Dear colleague,

The two hyperfine splittings tabulated here fix the $s$ and $p$ spin populations of a dangling bond, and the angle between its back bonds, within the model set out below. Take these readings for the $^{29}$Si doublet of the $P_b$ centre at Si(111)/SiO$_2$. They are made up for this exercise and rounded to whole megahertz.

| Field direction | Frequency splitting at fixed field (MHz) |
|---|---|
| along the interface normal [111] | 468 |
| in the interface plane | 262 |

Each has an independent standard error $\sigma$ = 8 MHz.

I model the centre as one atom with three equivalent back bonds and $C_{3v}$ symmetry about $z\parallel[111]$. Its nucleus has an assumed spin 1/2 and an assumed $g_N$ = −1.1. The unpaired electron has the isotropic free-electron factor $g_e>0$ and occupies the normalised orbital

$$\psi=c_s\,s+c_p\,p_z+\chi .$$

Here $c_s$ and $c_p$ are real, $s$ and $p_z$ are normalised orbitals of the atom, and $\chi$ is an orthogonal remainder on other atoms. The atom's spin population therefore obeys $\eta=c_s^2+c_p^2\le1$. I omit the hyperfine coupling of $\chi$ and the spin polarisation of filled orbitals. I assume $|s(0)|^2$ = 35 Å$^{-3}$ and, for the $p$ orbital, $\langle r^{-3}\rangle$ = 18 Å$^{-3}$. The inferred populations and angle belong to this model.

With the hyperfine tensor in frequency units, the spin Hamiltonian is

$$H=g_e\mu_B\,\mathbf B\cdot\mathbf S-g_N\mu_N\,\mathbf B\cdot\mathbf I+h\,\mathbf S\cdot\mathsf A\cdot\mathbf I .$$

The nonrelativistic Fermi contact and dipolar interactions give, with $\mathbf n=\mathbf r/r$,

$$A_{ij}=K\left[\frac{8\pi}{3}|\psi(0)|^2\delta_{ij}+\left\langle\frac{3n_in_j-\delta_{ij}}{r^3}\right\rangle\right],\qquad K=\frac{\mu_0}{4\pi}\frac{g_e\mu_Bg_N\mu_N}{h}.$$

The spherical $s$ density has no dipolar term, and $p_z$ vanishes at the nucleus. The cross term $s\,p_z$ drops out because it is odd under inversion while the dipolar operator is even. For a full $p_z$ electron the angular weight is $\tfrac32u^2\,du$, with $u=n_z$, so its dipolar tensor has

$$T_{zz}=K\langle r^{-3}\rangle\,\frac32\int_{-1}^{1}u^2(3u^2-1)\,du=\frac45K\langle r^{-3}\rangle .$$

Axial symmetry and zero trace then give $\mathsf T=b_0\,\mathrm{diag}(-1,-1,2)$. The couplings for a full $s$ and a full $p$ electron are

$$a_0=\frac{8\pi}{3}K|s(0)|^2,\qquad b_0=\frac25K\langle r^{-3}\rangle ,$$

or $a_0$ = −4.57 GHz and $b_0$ = −112 MHz. With $a=c_s^2a_0$ and $b=c_p^2b_0$, the principal values are $A_\parallel=a+2b$ and $A_\perp=a-b$, whence

$$a=\frac{A_\parallel+2A_\perp}{3},\qquad b=\frac{A_\parallel-A_\perp}{3}.$$

I take the electron Zeeman frequency to be much larger than the hyperfine couplings and work to first order in them. For a field along a principal axis with value $A$, the lines with $\Delta m_I=0$ lie at $g_e\mu_BB/h+Am_I$. Your readings are thus $|A_\parallel|$ and $|A_\perp|$.

The model supplies the signs. Since $a_0$ and $b_0$ are negative, so is $A_\parallel$. A positive $A_\perp$ would require $c_p^2$ = 2.17, which violates $\eta\le1$. Both principal values are therefore negative, giving $a$ = −331 MHz and $b$ = −68.7 MHz. The populations follow as $c_s^2=a/a_0$ and $c_p^2=b/b_0$, and their ratio is $L^2=c_p^2/c_s^2$ = 8.5.

To obtain the angle $\varphi$ between two back bonds, I add the premise that the dangling hybrid $(s+Lp_z)/\sqrt{1+L^2}$ and three back-bond hybrids $(s+\lambda p_i)/\sqrt{1+\lambda^2}$ form an orthonormal set, with each $p_i$ pointing along its bond. Orthogonality of two back-bond hybrids requires $1+\lambda^2\cos\varphi=0$. The four hybrids span the $s,p$ shell, so their $s$ weights sum to one:

$$\frac1{1+L^2}+\frac3{1+\lambda^2}=1 .$$

Hence $\lambda^2=(2L^2+3)/L^2$ and

$$\cos\varphi=-\frac{L^2}{2L^2+3}=\frac{3/2}{2L^2+3}-\frac12 .$$

I propagate errors to first order. The linear formulas for $a$ and $b$ give variances $5\sigma^2/9$ and $2\sigma^2/9$ and covariance $-\sigma^2/9$. Your readings therefore contribute

$$\sigma_{c_s^2}=\frac{\sqrt5\,\sigma}{3|a_0|},\qquad \sigma_{c_p^2}=\frac{\sqrt2\,\sigma}{3|b_0|},\qquad \sigma_\eta=\frac\sigma3\sqrt{\frac5{a_0^2}+\frac2{b_0^2}-\frac2{a_0b_0}} .$$

Differentiating $L^2=ba_0/(ab_0)$ and the angle formula gives, in radians,

$$\delta\varphi=\kappa\left[\frac{A_\perp\,\delta A_\parallel-A_\parallel\,\delta A_\perp}{3ab}+\frac{\delta a_0}{a_0}-\frac{\delta b_0}{b_0}\right],$$

$$\kappa=\frac{d\varphi}{d\ln L^2}=\frac{\sqrt3\,L^2}{(2L^2+3)\sqrt{(L^2+1)(L^2+3)}} .$$

Here $\kappa$ = 0.071. A common calibration factor in your two splittings cancels in the bracket, as does an error in the magnitude of $g_N$. The independent reading errors contribute

$$\sigma_\varphi=\frac{\kappa\,\sigma\sqrt{A_\parallel^2+A_\perp^2}}{3ab}.$$

For $|s(0)|^2$ and $\langle r^{-3}\rangle$ I assume independent relative standard errors $\varepsilon$ = 0.1, holding $g_N$ fixed. They contribute $\varepsilon c_s^2$ and $\varepsilon c_p^2$ to the two populations, $\varepsilon\sqrt{c_s^4+c_p^4}$ to $\eta$, and $\sqrt2\,\kappa\varepsilon$ to $\varphi$. Being independent of the reading errors, they add to them in quadrature.

| Quantity | Inferred value | Error from readings | Error from orbitals | Combined error |
|---|---|---|---|---|
| $c_s^2$ | 0.0724 | 0.0013 | 0.0072 | 0.0074 |
| $c_p^2$ | 0.613 | 0.034 | 0.061 | 0.070 |
| $\eta$ | 0.685 | 0.033 | 0.062 | 0.070 |
| $\varphi$ (degrees) | 115.13 | 0.26 | 0.57 | 0.63 |

In every row the orbital parameters contribute the larger error, so removing their uncertainty would gain you more than removing that of the readings. The inferred angle exceeds the tetrahedral value of 109.5°, which corresponds to $L^2=3$, by 5.7°: the model's pyramid of back bonds is flatter than tetrahedral. For the same readings to yield a tetrahedral atom, the assumed ratio $a_0/b_0$ would have to be smaller by a factor of 2.8.

The density $|s(0)|^2$ is varied in the plot of the inferred angle $\varphi$, with your two readings and $g_N$ held fixed, for $\langle r^{-3}\rangle$ = 18 Å$^{-3}$ and for values one standard error above and below it. Near the assumed $|s(0)|^2$ = 35 Å$^{-3}$ the angle depends only weakly on either orbital parameter. The central curve falls to the tetrahedral value only at 12 Å$^{-3}$, far outside the assumed uncertainty.

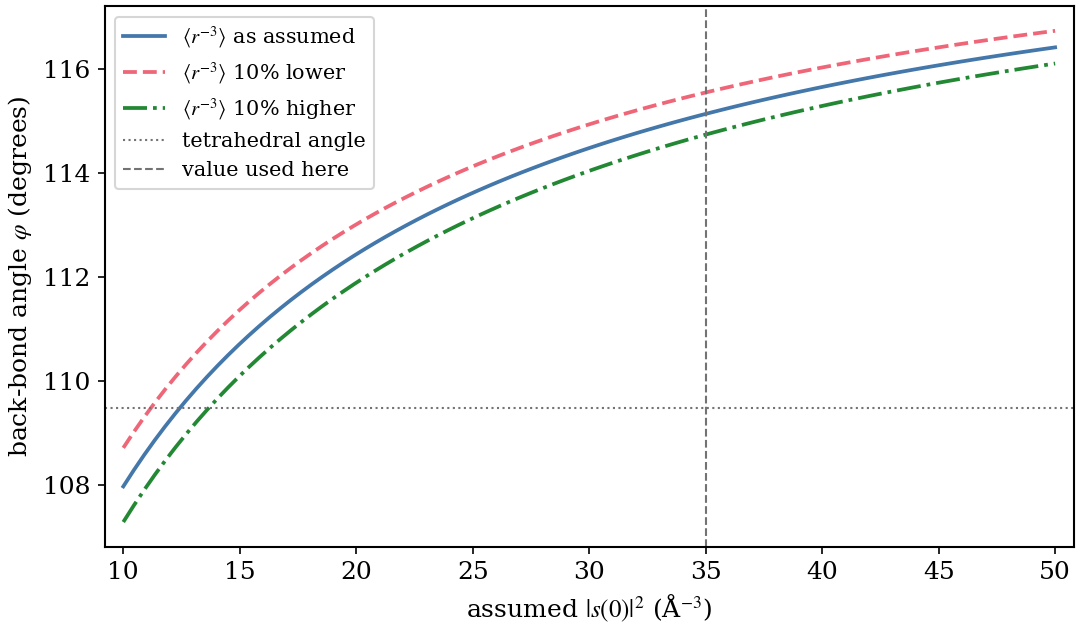

